# Work and efficiency of the quantum Otto cycle

## Medium, cycle and signs

I take a working medium with a control frequency $\omega$ and at least two discrete, nondegenerate levels,

$$E_k(\omega)=E_0(\omega)+\hbar\omega\,\epsilon_k,\qquad 0=\epsilon_0<\epsilon_1<\dots$$

The numbers $\epsilon_k$ do not depend on $\omega$, so every gap is proportional to $\omega$. The canonical state at temperature $\theta$ depends on the single variable $x=\hbar\omega/k_B\theta$:

$$p_k(x)=\frac{e^{-x\epsilon_k}}{Z(x)},\qquad Z(x)=\sum_k e^{-x\epsilon_k},\qquad n(x)=\sum_k\epsilon_kp_k=-\frac{d\ln Z}{dx}.$$

I require $Z$ to be finite for $x>0$. For a harmonic oscillator $\epsilon_k=k$, so $Z=1/(1-e^{-x})$ and $n=1/(e^x-1)$.

The cycle runs between frequencies $\omega_c<\omega_h$ and baths at $T_c<T_h$. At corner 1 the medium is in equilibrium at $(\omega_c,T_c)$.

- **1→2:** the medium is isolated and the frequency rises slowly to $\omega_h$.
- **2→3:** at fixed $\omega_h$ the medium equilibrates with the hot bath.
- **3→4:** the medium is isolated and the frequency falls slowly to $\omega_c$.
- **4→1:** at fixed $\omega_c$ the medium equilibrates with the cold bath.

The shift $E_0$ changes by opposite amounts on the isolated strokes and is constant during the contacts. It therefore drops out of the net work and both heats, and I omit it.

I count the mean work $W$ as positive when the medium delivers it, and the mean heats $Q_h$, $Q_c$ as positive when they enter the medium. An engine has $W>0$ and efficiency $\eta=W/Q_h$. My abbreviations are

$$r=\frac{\omega_c}{\omega_h},\qquad \tau=\frac{T_c}{T_h},\qquad x_h=\frac{\hbar\omega_h}{k_BT_h},\qquad x_c=\frac{\hbar\omega_c}{k_BT_c}=\frac{r}{\tau}\,x_h,$$

with $n_h=n(x_h)$ and $n_c=n(x_c)$. I derive three statements twice. The work and efficiency are

$$W=\hbar(\omega_h-\omega_c)(n_h-n_c),\qquad \eta=1-\frac{\omega_c}{\omega_h}.\tag{1}$$

The cycle is an engine if and only if

$$\frac{T_c}{T_h}<\frac{\omega_c}{\omega_h}<1.\tag{2}$$

For the oscillator in the limit $x_h,x_c\to0$, the maximum of $W$ over $r$ at fixed bath temperatures has

$$\eta^*=1-\sqrt{T_c/T_h},\qquad W^*=k_B\left(\sqrt{T_h}-\sqrt{T_c}\right)^2.\tag{3}$$

At a fixed cycle time $t_{\rm cyc}$ this is also the maximum of the power $W/t_{\rm cyc}$.

## Route 1: statistics of energy measurements

### Work in a single cycle

I measure the energy projectively at each corner. At corner 1 I find level $j$ with probability $p_j(x_c)$. By the adiabatic theorem, in the limit of slow driving the medium is still in level $j$ at corner 2. The hot bath erases the memory of $j$, so at corner 3 I find level $k$ with probability $p_k(x_h)$, and this label survives to corner 4. The joint probability is

$$P(j,k)=p_j(x_c)\,p_k(x_h).$$

Raising the frequency costs the work $\hbar(\omega_h-\omega_c)\epsilon_j$, and lowering it returns $\hbar(\omega_h-\omega_c)\epsilon_k$. The energy change during the hot contact is heat. With $m=\epsilon_k-\epsilon_j$, the delivered work and the absorbed heat of this one cycle are

$$w=\hbar(\omega_h-\omega_c)\,m,\qquad q_h=\hbar\omega_h\,m.$$

Both are fixed by the same random number, so $w=(1-r)q_h$ in every realisation.

The generating function of $m$ factorises because $j$ and $k$ are independent. For $-x_h<s<x_c$,

$$G(s)=\langle e^{-sm}\rangle=\frac{Z(x_h+s)}{Z(x_h)}\,\frac{Z(x_c-s)}{Z(x_c)}.$$

Its slope at the origin gives $\langle m\rangle=-G'(0)=n_h-n_c$. Averaging $w$ and $q_h$ then yields both parts of (1).

### The sign from the fluctuation relation

Exchanging $j$ and $k$ reverses $m$. With $a=x_c-x_h$, the Boltzmann factors give

$$\frac{P(j,k)}{P(k,j)}=e^{(x_c-x_h)(\epsilon_k-\epsilon_j)}=e^{am}.$$

Summing over all pairs with the same $m$, I obtain the fluctuation relation for its distribution $\mathcal P$,

$$\mathcal P(-m)=e^{-am}\,\mathcal P(m),\qquad \langle e^{-am}\rangle=G(a)=1.$$

I use it to fold the mean onto positive values:

$$\langle m\rangle=\sum_{m>0}m\,\mathcal P(m)\left(1-e^{-am}\right).$$

Every term has the sign of $a$. Since $\omega_h>\omega_c$, the work is positive if and only if $x_c>x_h$, that is $r>\tau$. This proves (2), and with it $\eta<1-\tau$ for an engine.

For the oscillator I can also sum the probability of a cycle with negative work. With $u=e^{-x_h}$ and $v=e^{-x_c}$, the probability that $j$ exceeds a given $k$ is $v^{k+1}$, so

$$\Pr(w<0)=\sum_{k\ge0}(1-u)u^kv^{k+1}=\frac{v(1-u)}{1-uv}=\frac{n_c}{n_h+n_c+1}.\tag{4}$$

### The optimum by expansion

Inside the window (2), $x_h<x_c<x_h/\tau$, so $x_h\ll\tau$ makes both arguments small. I insert $n=1/x-1/2+x/12+O(x^3)$ into (1). The constant terms cancel, leaving

$$\frac{W}{k_BT_h}=(1-r)\left(1-\frac{\tau}{r}\right)-\frac{x_h^2}{12\tau}(1-r)(r-\tau)+O(x_h^4).$$

The leading term has first derivative $-1+\tau/r^2$ and second derivative $-2\tau/r^3<0$. Its maximum lies at $r=\sqrt\tau$, where it equals $(1-\sqrt\tau)^2$. This is (3).

To find the first quantum correction I hold $\omega_h$ fixed and vary $\omega_c$. At $r=\sqrt\tau$ the second term has slope $-x_h^2(1-\sqrt\tau)^2/12\tau$, and the leading term has curvature $-2/\sqrt\tau$. The maximum moves by minus the ratio of slope to curvature, which gives

$$\eta^*=1-\sqrt\tau+\frac{(1-\sqrt\tau)^2}{24\sqrt\tau}\,x_h^2+O(x_h^4).\tag{5}$$

## Route 2: area in the entropy–temperature plane

### Equation of state

Here I use state functions in place of measurement records. The free energy $F=-k_B\theta\ln Z$ gives

$$S=-\left(\frac{\partial F}{\partial\theta}\right)_\omega=k_B(\ln Z+xn),\qquad U=F+\theta S=\hbar\omega n.$$

Because $d\ln Z=-n\,dx$, the entropy obeys

$$dS=k_Bx\,dn.\tag{6}$$

The derivative $dn/dx$ is minus the canonical variance of $\epsilon$, which is positive for two or more levels. Hence $S$ is a strictly decreasing function of $x$ alone, and I can invert it to $x(S)$.

### The four sides

The isolated strokes are unitary and conserve the von Neumann entropy. I assume that they carry the medium through canonical states, for which that entropy is $S$. Constant $S$ means constant $x$, so the temperature of the medium is proportional to $\omega$. The corner temperatures are

$$\theta_1=T_c,\qquad \theta_2=T_c/r,\qquad \theta_3=T_h,\qquad \theta_4=rT_h.$$

The isolated strokes thus lie at $S_c=S(x_c)$ and $S_h=S(x_h)$.

No work is done during a contact, so its heat is the difference of $U$ between its end states. I may evaluate that difference as $\int\theta\,dS$ along the equilibrium line of fixed $\omega$, even though the actual relaxation is irreversible. The two lines are

$$\theta_h(S)=\frac{\hbar\omega_h}{k_B\,x(S)},\qquad \theta_c(S)=\frac{\hbar\omega_c}{k_B\,x(S)}=r\,\theta_h(S).$$

The lower line is the upper one scaled by $r$, and both span the same entropy interval. Therefore

$$Q_h=\int_{S_c}^{S_h}\theta_h\,dS,\qquad Q_c=\int_{S_h}^{S_c}\theta_c\,dS=-r\,Q_h.$$

The first law for the closed cycle makes the work the signed area between the lines, $W=Q_h+Q_c=(1-r)Q_h$, so $\eta=1-r$. By (6), $\theta_h\,dS=\hbar\omega_h\,dn$, which integrates to $Q_h=\hbar\omega_h(n_h-n_c)$. This completes (1).

Since $\theta_h>0$, the area is positive if and only if $S_h>S_c$. As $S$ decreases with $x$, this means $x_h<x_c$, or $\theta_2<T_h$: the medium must still be colder than the hot bath after compression. With $\theta_2=T_c/r$, that is (2).

### The optimum by completing a square

In the classical limit, equipartition gives the oscillator the heat capacity $k_B$ at fixed $\omega$. The heats become $Q_h=k_B(T_h-\theta_2)$ and $Q_c=k_B(T_c-\theta_4)$. The product $\theta_2\theta_4=T_hT_c$ does not depend on $r$, so

$$\frac{W}{k_B}=T_h+T_c-\theta_2-\theta_4=\left(\sqrt{T_h}-\sqrt{T_c}\right)^2-\left(\sqrt{\theta_2}-\sqrt{\theta_4}\right)^2.$$

The work is greatest when the last square vanishes, at $\theta_2=\theta_4=\sqrt{T_hT_c}$. Then $r=\theta_4/T_h=\sqrt\tau$, and I recover (3).

## A model ion in a tapered trap

I take one radial mode of a single Ca$^+$ ion as the oscillator. The axial position $z$ is a prescribed classical piston coordinate, held at $z=0$ during the hot contact and at $z=d$ during the cold one. I model the taper by the assumed law

$$\omega(z)=\frac{\omega_h}{(1+z/L)^2}.$$

The mode pushes the piston with the force $-\hbar n\,d\omega/dz$, where $n=n_h$ on the way out and $n=n_c$ on the way back. Integrating this force around the cycle returns the work in (1). Since $r=(1+d/L)^{-2}$, the engine window and the high-temperature optimum become

$$0<d<L\left(\tau^{-1/2}-1\right),\qquad d^*=L\left(\tau^{-1/4}-1\right).$$

My assumed parameters are $\omega_h/2\pi$ = 3 MHz, $L$ = 2 mm, $T_h$ = 4 mK, $T_c$ = 2 mK and $t_{\rm cyc}$ = 1 ms. The model is an engine for strokes shorter than 0.828 mm, and $d^*$ = 0.378 mm.

At $d^*$ the lower frequency is 2.12 MHz, and the occupations are $n_h$ = 27.3 and $n_c$ = 19.1. Equation (1) gives $W$ = 4.74 × 10⁻²⁷ J at $\eta$ = 0.29289, and the power is 4.74 × 10⁻²⁴ W. By (4), a single cycle has negative work with probability 0.404.

Next I lower both temperatures at fixed $\tau$ and $\omega_h$, and maximise (1) numerically over $r$ with the full occupation $1/(e^x-1)$.

| $T_h$ (mK) | $x_h$ | $\eta^*$, numerical | $\eta^*$ from (5) | $W^*/k_BT_h$ |
|---|---|---|---|---|
| 4 | 0.0360 | 0.29290 | 0.29290 | 0.0858 |
| 0.4 | 0.360 | 0.29354 | 0.29355 | 0.0845 |
| 0.1 | 1.44 | 0.30229 | 0.30337 | 0.0678 |

From row to row the optimal efficiency rises further above $1-\sqrt\tau$. The scaled work falls further below its classical value $(1-\sqrt\tau)^2$ = 0.0858.

The work vanishes at the same two ends, $\eta=0$ and the Carnot value $\eta=1-\tau$, for all three temperatures of the table, as the window (2) requires. I plot $W/k_BT_h$ from (1) against $\eta=1-r$, varying $\omega_c$ at fixed $\tau$ = 0.50 and $\omega_h/2\pi$ = 3 MHz, with straight lines marking the classical optimum (3). Cooling to $T_h$ = 0.1 mK lowers the peak to 0.79 of its classical height but moves it only slightly, from $\eta$ = 0.293 to 0.302.

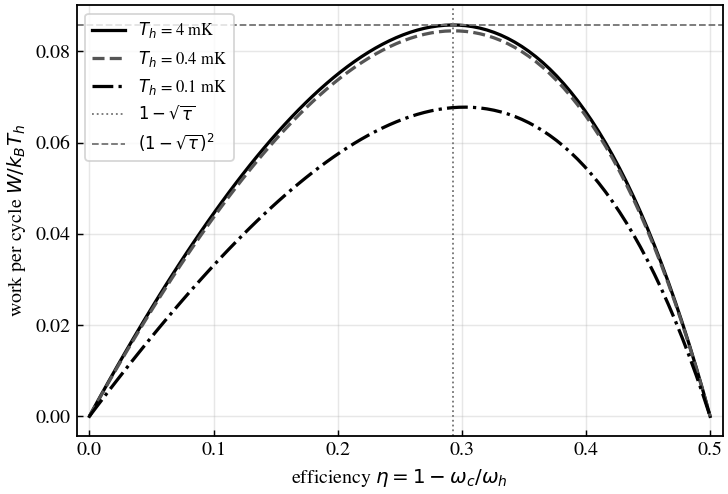

## What each route assumes

**Both routes** assume gaps proportional to $\omega$, a fixed frequency during each contact, and contacts that end in the canonical state. Both take the weak-coupling limit, in which the interaction energy and the work of connecting a bath are set to zero. Equation (3) further needs the oscillator spectrum, the high-temperature limit and fixed bath temperatures.

**Route 1** assumes the adiabatic theorem on the isolated strokes, and statistical independence of the levels found before and after a contact. The measurements leave the averaged state unchanged, because it is diagonal in energy at every corner. This route assigns no temperature to the isolated medium, and it yields the whole distribution of work, including (4).

**Route 2** assumes canonical states along the isolated strokes, conservation of entropy and the first law. It uses no measurement and no joint probability, and it yields mean values.

The adiabatic premise of route 1 implies the canonical premise of route 2. Frozen populations keep $\ln(p_0/p_k)$ constant, whereas a canonical state requires $\ln(p_0/p_k)=(E_k-E_0)/k_B\theta$. The two agree for all $k$ if and only if all gaps change by a common factor, which $\theta$ then shares.

**Fixed cycle time** means that I vary $r$ without changing the stroke durations, and that the stroke premises hold at every $r$ compared. I can relax complete equilibration by assuming that the mean $N=\langle\epsilon\rangle$ obeys $\dot N=-\gamma(N-n_{h,c})$ during contacts of lengths $t_h$ and $t_c$, with $\gamma$ independent of frequency. The isolated strokes still conserve $N$. With $b_h=e^{-\gamma t_h}$ and $b_c=e^{-\gamma t_c}$, the periodic state satisfies

$$N_3=n_h+b_h(N_1-n_h),\qquad N_1=n_c+b_c(N_3-n_c),$$

and hence

$$N_3-N_1=\frac{(1-b_h)(1-b_c)}{1-b_hb_c}\,(n_h-n_c).$$

This difference replaces $n_h-n_c$ in both $W$ and $Q_h$. The prefactor is positive and independent of $r$, so it rescales the work and leaves the efficiency $1-r$, the window (2) and the high-temperature optimum $\eta^*=1-\sqrt{T_c/T_h}$ unchanged.